Appendix. A wrong exponential reading of silanol condensation and its repair

Model

Two facing, fully hydroxylated thermal oxides each carry n₀ = 4.6 silanols per nm² and are annealed at 150 °C from time t = 0. Let n(t) be the density remaining on either face and x = 1 − n/n₀ the conversion. The reaction

Si–OH + HO–Si → Si–O–Si + H₂O

is taken as irreversible, with a rate per area equal to a constant k times the product of the two facing densities. The bond energy is taken as linear in conversion:

W = W₀ + (Wmax − W₀)x.  (1)

We assume k = 10⁻⁴ nm²/s, W₀ = 0.2 J/m² and Wmax = 1.2 J/m², so all readings and results are the model's. We seek the time to reach x = 9/10, at full coverage and at half coverage on both faces with the same k.

The wrong attempt

Suppose, wrongly, that silanols disappear with a time constant τ independent of coverage:

dn/dt = −n/τ, so x = 1 − exp(−t/τ).  (2, wrong)

At full coverage the bond energy completes half its rise at t½ = 2170 s. Fitting the exponential through this reading, with W₀ and Wmax fixed, gives τ = t½/ln 2 = 3140 s. The wrong answer follows: x = 9/10 is reached at τ ln 10 = 7220 s, at either coverage.

The symptom

If (2) held, every reading would return the same apparent time constant τapp = −t/ln(1 − x). The model's readings give instead:

x = 1/2: τapp = 3140 s at full coverage, 6270 s at half coverage
x = 3/4: τapp = 4700 s at full coverage, 9410 s at half coverage
x = 9/10: τapp = 8500 s at full coverage, 1.70 × 10⁴ s at half coverage

The supposed constant grows during the anneal, and at fixed conversion it doubles when the coverage is halved.

The faulty line

Equation (2) gives each silanol a fixed reaction rate 1/τ. In the model that rate is k times the density on the opposite face, which depends on the initial coverage and falls as the reaction proceeds.

The mended derivation

Each event removes one silanol from each face, so the densities stay equal and

dn/dt = −kn².  (3)

Separating variables gives 1/n − 1/n₀ = kt, hence n = n₀/(1 + kn₀t). Substitution in (1) yields

W(t) = W₀ + (Wmax − W₀) kn₀t/(1 + kn₀t).  (4)

Conversion x is reached at

t = x/[(1 − x)kn₀], so t½ = 1/(kn₀).  (5)

The readings above follow from (5): τapp = −x/[kn₀(1 − x) ln(1 − x)], which is inversely proportional to n₀ at fixed x.

Size of the error

By (5), x = 9/10 requires 9/(kn₀) = 1.96 × 10⁴ s at full coverage and 3.91 × 10⁴ s at half coverage. The wrong answer is too short by the factors 9 ln 2/ln 10 = 2.71 and 18 ln 2/ln 10 = 5.42, respectively. Neither factor depends on k, W₀ or Wmax.

An anneal at full coverage stopped at the wrong time has kn₀t = ln 10/ln 2 and reaches x = 0.769. The bond energy is then 0.969 J/m² instead of the predicted 1.10 J/m², so the exponential overestimates it by 13.6 %.

How far does an exponential fitted to one reading stray over the rest of the anneal? The plot shows W against time on a logarithmic axis, from (4) at full and half coverage with k = 10⁻⁴ nm²/s, and from the wrong law (2) with τ = 3140 s. The exponential crosses the full-coverage curve at t½ and then runs ahead of it, reaching the level x = 9/10 at 7220 s, whereas the model needs 1.96 × 10⁴ s at full coverage and 3.91 × 10⁴ s at half coverage.

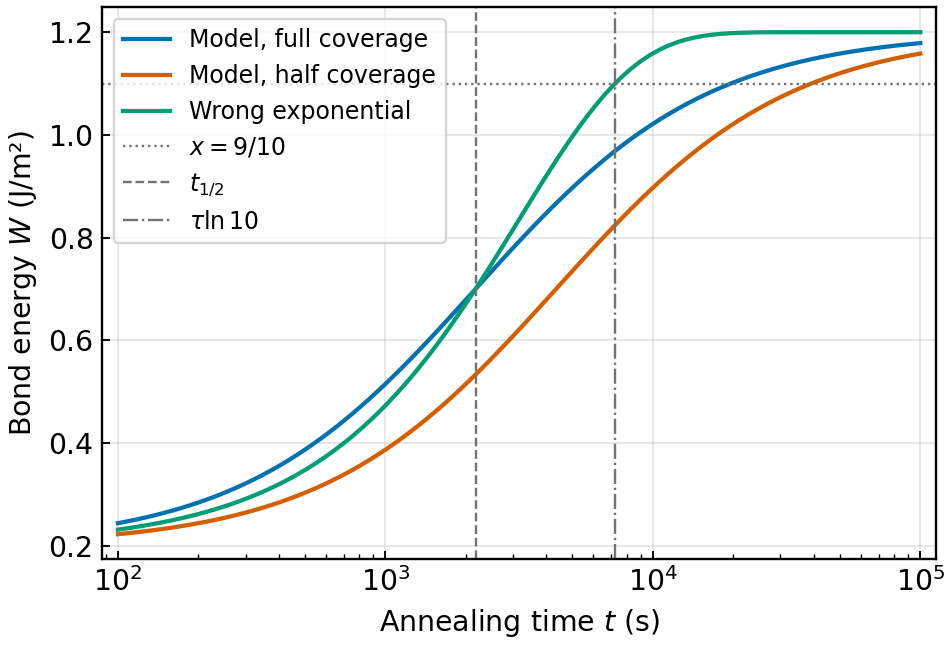

